\section*{Rim polarisation that protects the centre of a copper seed}

\subsection*{Problem}

A model wafer of diameter 300 mm carries a copper seed 20 nm thick. A continuous ring contacts the seed along its rim. The wafer lies in an aerated sulfate bath, whose dissolved oxygen is the oxidant. All data below are made for this exercise and rounded as readings are.

\begin{itemize}
\item Sheet resistance of the seed: $R_s=$ 2.10 $\Omega$, standard error $\sigma_s=$ 0.04 $\Omega$.
\item Cathodic overpotential $v_k$ of the rim, as recorded, and total cathodic current $J_k$:
\end{itemize}

\begin{center}
\begin{tabular}{ccc}
$k$ & $v_k$ (mV) & $J_k$ (mA)\\ \hline
1 & 4.0 & 51.4\\
2 & 8.0 & 81.5\\
3 & 12.0 & 112.5\\
4 & 16.0 & 143.7
\end{tabular}
\end{center}

\begin{itemize}
\item Each current has an independent standard error $\sigma_J=$ 0.4 mA.
\item The reference electrode adds one unknown offset $\varepsilon$ to all recorded overpotentials. Its mean is zero and its standard error is $\sigma_\varepsilon=$ 0.1 mV.
\item During reading 4, two probes on the metal give a voltage of 15.3 mV between centre and rim, with standard error 0.1 mV. This value is kept out of the fit and serves as a check.
\end{itemize}

Infer the area resistance $\rho$ of copper deposition and the limiting current density $i_{ox}$ of the oxidant. Then find the smallest rim overpotential at which the centre does not dissolve, and its error.

\subsection*{Premises and signs}

\begin{enumerate}
\item Cathodic current densities are positive. The local cathodic overpotential is $u=E_{eq}-(\phi_m-\phi_s)$, where $\phi_m$ and $\phi_s$ are the potentials of metal and solution and $E_{eq}$ is the equilibrium value of $\phi_m-\phi_s$ for copper in this bath.
\item $\phi_s$ and $E_{eq}$ are uniform over the wafer.
\item The copper reaction carries $u/\rho$, for both signs of $u$. Copper deposits where $u>0$ and dissolves where $u<0$.
\item The oxidant is reduced at the uniform density $i_{ox}$, independent of $u$.
\item The seed has one uniform $R_s$, which stays fixed during the readings. The seed thickness enters through $R_s$ alone.
\item The rim overpotential is sensed on the seed itself, so contact resistance does not enter.
\end{enumerate}

\subsection*{Forward solution}

Let $R$ be the wafer radius and $K(r)$ the outward current per unit length in the seed. Ohm's law with $\phi_m=\text{const}-u$ gives
\begin{equation}
K=-\frac{1}{R_s}\frac{d\phi_m}{dr}=\frac{1}{R_s}\frac{du}{dr}.
\end{equation}
Cathodic current enters the metal from the solution and leaves through the rim. Charge balance on a ring gives
\begin{equation}
\frac1r\frac{d}{dr}\left(r\frac{du}{dr}\right)=R_s\left(\frac{u}{\rho}+i_{ox}\right).
\end{equation}
Define
\begin{equation}
b=\rho\, i_{ox},\qquad \lambda=\sqrt{\rho/R_s},\qquad \xi=\frac{R}{\lambda}=R\sqrt{R_s/\rho}.
\end{equation}
Then $u+b$ obeys the modified Bessel equation of order zero. Regularity at $r=0$ and the rim value $u(R)=u_R$ select
\begin{equation}
u(r)=(u_R+b)\,\frac{I_0(r/\lambda)}{I_0(\xi)}-b .
\end{equation}
The total current is $J=2\pi R K(R)$. With $I_0'=I_1$,
\begin{equation}
J=G\,(u_R+b),\qquad G=\frac{2\pi}{R_s}\,g(\xi),\qquad g(\xi)=\xi\,\frac{I_1(\xi)}{I_0(\xi)} .
\end{equation}
The current is a straight line in the rim overpotential. Its slope carries $\xi$ and its intercept carries $b$. At $J=0$ the whole seed sits at $u=-b$ and dissolves at the density $i_{ox}$.

\subsection*{Condition at the centre}

Since $I_0(0)=1$, the centre has $u(0)=(u_R+b)/I_0(\xi)-b$. The condition $u(0)\ge 0$ is therefore equivalent to
\begin{equation}
u_R\ \ge\ U=\rho\, i_{ox}\,[I_0(\xi)-1].
\end{equation}
For $u_R+b>0$, $u$ grows with $r$ because $I_0$ does. A protected centre thus implies a protected wafer.

The series of $I_0$ puts the same threshold as
\begin{equation}
U=b\sum_{n=1}^{\infty}\frac{(\xi/2)^{2n}}{(n!)^2},
\end{equation}
which is the overpotential built up from $u(0)=0$ on the way to the rim. The threshold needs $b$ and $\xi$, and these are the two quantities that the line supplies.

\subsection*{Step 1: the line}

The recorded value is $v=u_R+\varepsilon$, so
\begin{equation}
J=G\,(v+\hat b),\qquad \hat b=b-\varepsilon .
\end{equation}
Let $\bar v$ and $\bar J$ be the means of the four readings and $S=\sum_k(v_k-\bar v)^2$. Least squares with equal weights gives
\begin{equation}
G=\frac1S\sum_k (v_k-\bar v)(J_k-\bar J),\qquad \hat b=\frac{\bar J}{G}-\bar v .
\end{equation}
The data yield $G=$ 7.697 A/V and $\hat b=$ 2.64 mV.

The squared residuals, divided by $\sigma_J^2$, sum to 2.04. Four readings less two fitted quantities leave two degrees of freedom. For Gaussian errors the sum then has mean 2 and standard deviation 2, and the value found lies within one standard deviation of the mean. The readings agree with a straight line.

\subsection*{Step 2: from slope to $\xi$}

The equation to solve is
\begin{equation}
g(\xi)=\frac{G R_s}{2\pi}.
\end{equation}
Put $q=I_1(\xi)/I_0(\xi)$. From $(\xi I_1)'=\xi I_0$ follows
\begin{equation}
g'(\xi)=\xi\,(1-q^2).
\end{equation}
The integral representation
\begin{equation}
I_0(\xi)-I_1(\xi)=\frac1\pi\int_0^\pi e^{\xi\cos\theta}(1-\cos\theta)\,d\theta>0
\end{equation}
shows that $0<q<1$ for $\xi>0$, so $g$ rises. It starts at $g(0)=0$ and grows without bound, since $q\to1$ at large $\xi$. Each positive slope therefore fixes one $\xi$.

Here $GR_s/2\pi=$ 2.573, which gives $\xi=$ 3.138, $q=$ 0.820 and $I_0(\xi)=$ 5.46.

\subsection*{Step 3: the parameters}

The offset has mean zero, so the estimate of $b$ is $\hat b$. Then
\begin{equation}
\rho=\frac{R_sR^2}{\xi^2},\qquad i_{ox}=\frac{b}{\rho}.
\end{equation}
The estimates are $\rho=$ 48.0 $\Omega\,\mathrm{cm^2}$ and $i_{ox}=$ 0.0550 $\mathrm{mA/cm^2}$.

If the seed were treated as an equipotential, the slope would be read as $\pi R^2/\rho_e$. The resulting $\rho_e$ obeys
\begin{equation}
\frac{\rho_e}{\rho}=\frac{\pi R^2}{G\rho}=\frac{\xi}{2q},
\end{equation}
which is 1.91 here. That reading counts the resistance of the seed as resistance of the reaction. It also sets $\xi=0$ and so predicts a threshold of zero.

\subsection*{Step 4: the threshold}

Insertion gives
\begin{equation}
U=\hat b\,[I_0(\xi)-1]=\text{11.8}\ \mathrm{mV}.
\end{equation}
At the threshold the rim passes $J_c=G\,b\,I_0(\xi)=$ 111 mA. The oxidant takes $\pi R^2 i_{ox}$, which is 35.0 \% of this current.

\subsection*{Step 5: how the errors carry through}

\textbf{Independent inputs.} The fit turns four currents into $\bar J$ and $G$. Their standard errors are
\begin{equation}
\sigma_{\bar J}=\frac{\sigma_J}{2},\qquad \sigma_G=\frac{\sigma_J}{\sqrt S}.
\end{equation}
Their covariance is $\sigma_J^2\sum_k(v_k-\bar v)/(4S)=0$. The four quantities $\bar J$, $G$, $R_s$ and $\varepsilon$ are thus uncorrelated, and their squared contributions add in first order.

\textbf{Error of $\xi$.} Differentiating $g(\xi)=GR_s/2\pi$ gives
\begin{equation}
d\ln\xi=m\,(d\ln G+d\ln R_s),\qquad m=\frac{q}{\xi(1-q^2)} .
\end{equation}
Here $m=$ 0.796.

\textbf{Error of $\rho$.} From $\rho=R_sR^2/\xi^2$,
\begin{equation}
d\ln\rho=(1-2m)\,d\ln R_s-2m\,d\ln G .
\end{equation}
This yields $\sigma_\rho=$ 0.70 $\Omega\,\mathrm{cm^2}$.

\textbf{Error of $i_{ox}$.} With $b=\bar J/G-\bar v+\varepsilon$ and $i_{ox}=b\,\xi^2/(R_sR^2)$,
\begin{equation}
d\ln i_{ox}=\frac{d\bar J}{Gb}+\left(2m-\frac{\bar J}{Gb}\right)d\ln G+(2m-1)\,d\ln R_s+\frac{d\varepsilon}{b}.
\end{equation}
This yields $\sigma_i=$ 0.0025 $\mathrm{mA/cm^2}$.

\textbf{Error of the setting.} The operator sets the recorded overpotential. The setting that corresponds to the true threshold is
\begin{equation}
v_c=U+\varepsilon=\left(\frac{\bar J}{G}-\bar v+\varepsilon\right)[I_0(\xi)-1]+\varepsilon .
\end{equation}
Its estimate, at $\varepsilon=0$, is the value of $U$ in Step 4. The derivatives there are
\begin{align}
\frac{\partial v_c}{\partial \bar J}&=\frac{I_0-1}{G},\\
\frac{\partial v_c}{\partial\ln R_s}&=b\,I_1\,\frac{q}{1-q^2},\\
\frac{\partial v_c}{\partial\ln G}&=b\,I_1\,\frac{q}{1-q^2}-(I_0-1)\frac{\bar J}{G},\\
\frac{\partial v_c}{\partial\varepsilon}&=I_0 ,
\end{align}
with all Bessel functions taken at $\xi$.

The offset is amplified by $I_0(\xi)$: it displaces the inferred $b$, which the threshold multiplies by $I_0-1$, and it displaces the setting once more. In the slope term two effects oppose each other. A larger $G$ raises $\xi$ and lowers $b$, and the second effect prevails for these data.

\begin{center}
\begin{tabular}{lc}
Source & contribution to $\sigma_v$ (mV)\\ \hline
mean current $\bar J$ & 0.12\\
slope $G$ & 0.16\\
sheet resistance $R_s$ & 0.56\\
reference offset $\varepsilon$ & 0.55
\end{tabular}
\end{center}

The root of the summed squares is $\sigma_v=$ 0.81 mV. Sheet resistance and offset each contribute more than either of the two current terms. Halving $\sigma_s$ and $\sigma_\varepsilon$ brings $\sigma_v$ to 0.44 mV, whereas halving $\sigma_J$ brings it to 0.79 mV. The relative sensitivity to sheet resistance is $\partial\ln v_c/\partial\ln R_s=$ 2.51.

\subsection*{Step 6: check with the centre probe}

The metal potential is higher at the centre than at the rim by
\begin{equation}
\Delta=u(R)-u(0)=(v+\hat b)\left[1-\frac{1}{I_0(\xi)}\right].
\end{equation}
The offset cancels, because $u_R+b=v+\hat b$. For reading 4 the fit predicts $\Delta=$ 15.2 mV. With $v_4+\hat b=v_4-\bar v+\bar J/G$, the derivatives of the prediction are
\begin{align}
\frac{\partial\Delta}{\partial\bar J}&=\frac1G\left(1-\frac1{I_0}\right),\\
\frac{\partial\Delta}{\partial\ln R_s}&=(v_4+\hat b)\,\frac{q^2}{I_0(1-q^2)},\\
\frac{\partial\Delta}{\partial\ln G}&=\frac{\partial\Delta}{\partial\ln R_s}-\frac{\bar J}{G}\left(1-\frac1{I_0}\right).
\end{align}
The standard error of the prediction is 0.14 mV. The probe reading differs from the prediction by 0.074 mV, which is less than the combined standard error of 0.17 mV. The probe agrees with the fitted model.

\subsection*{Step 7: what the result says about the readings}

Readings 1 and 2 lie more than $2\sigma_v$ below the estimated threshold, so the centre dissolves during them according to the fit. The edge of the dissolving disc lies at $u(r_d)=0$, that is
\begin{equation}
I_0(r_d/\lambda)=\frac{b\,I_0(\xi)}{u_R+b}.
\end{equation}
This gives $r_d=$ 92.2 mm for reading 1 and $r_d=$ 54.7 mm for reading 2.

Reading 3 lies within $\sigma_v$ of the threshold, so the data do not decide whether its centre was protected. Reading 4 lies more than $2\sigma_v$ above the threshold.

Step 7 is illustrated by the fitted profiles $u(r)$ of the four readings, drawn for $\varepsilon=0$ with $\xi=$ 3.138 and $\hat b=$ 2.64 mV held fixed. The curves of readings 1 and 2 cross $u=0$ at the edge of the dissolving disc, $r_d=$ 92.2 mm and 54.7 mm. The curve of reading 3 comes down almost to zero at the centre, while that of reading 4 stays clearly positive over the whole wafer.

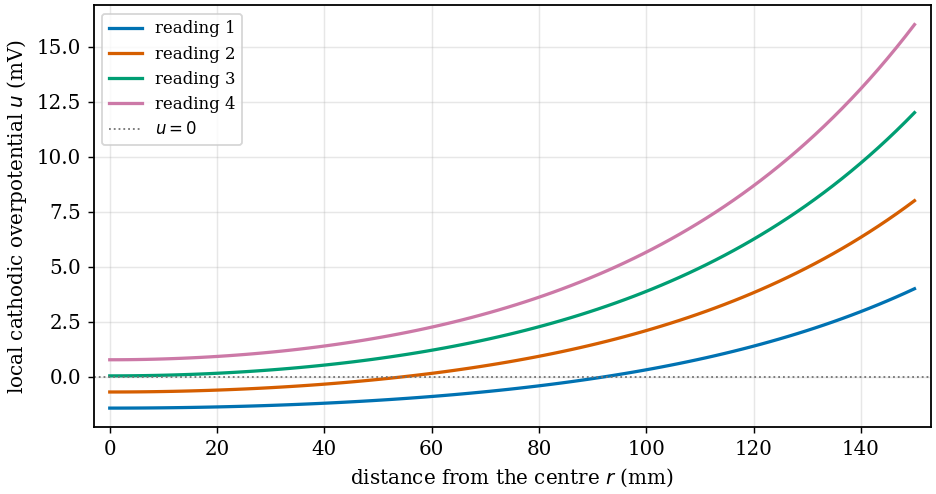

For Gaussian errors and the first-order propagation above, a recorded setting of
\begin{equation}
v_{set}=U+2\sigma_v=\text{13.4}\ \mathrm{mV}
\end{equation}
protects the centre with a probability of 97.7 \%.

\subsection*{Results}

\begin{center}
\begin{tabular}{lcc}
Quantity & estimate & standard error\\ \hline
$\rho$ ($\Omega\,\mathrm{cm^2}$) & 48.0 & 0.70\\
$i_{ox}$ ($\mathrm{mA/cm^2}$) & 0.0550 & 0.0025\\
threshold setting $v_c$ (mV) & 11.8 & 0.81
\end{tabular}
\end{center}

These values belong to the model wafer defined by the premises and the made-up readings.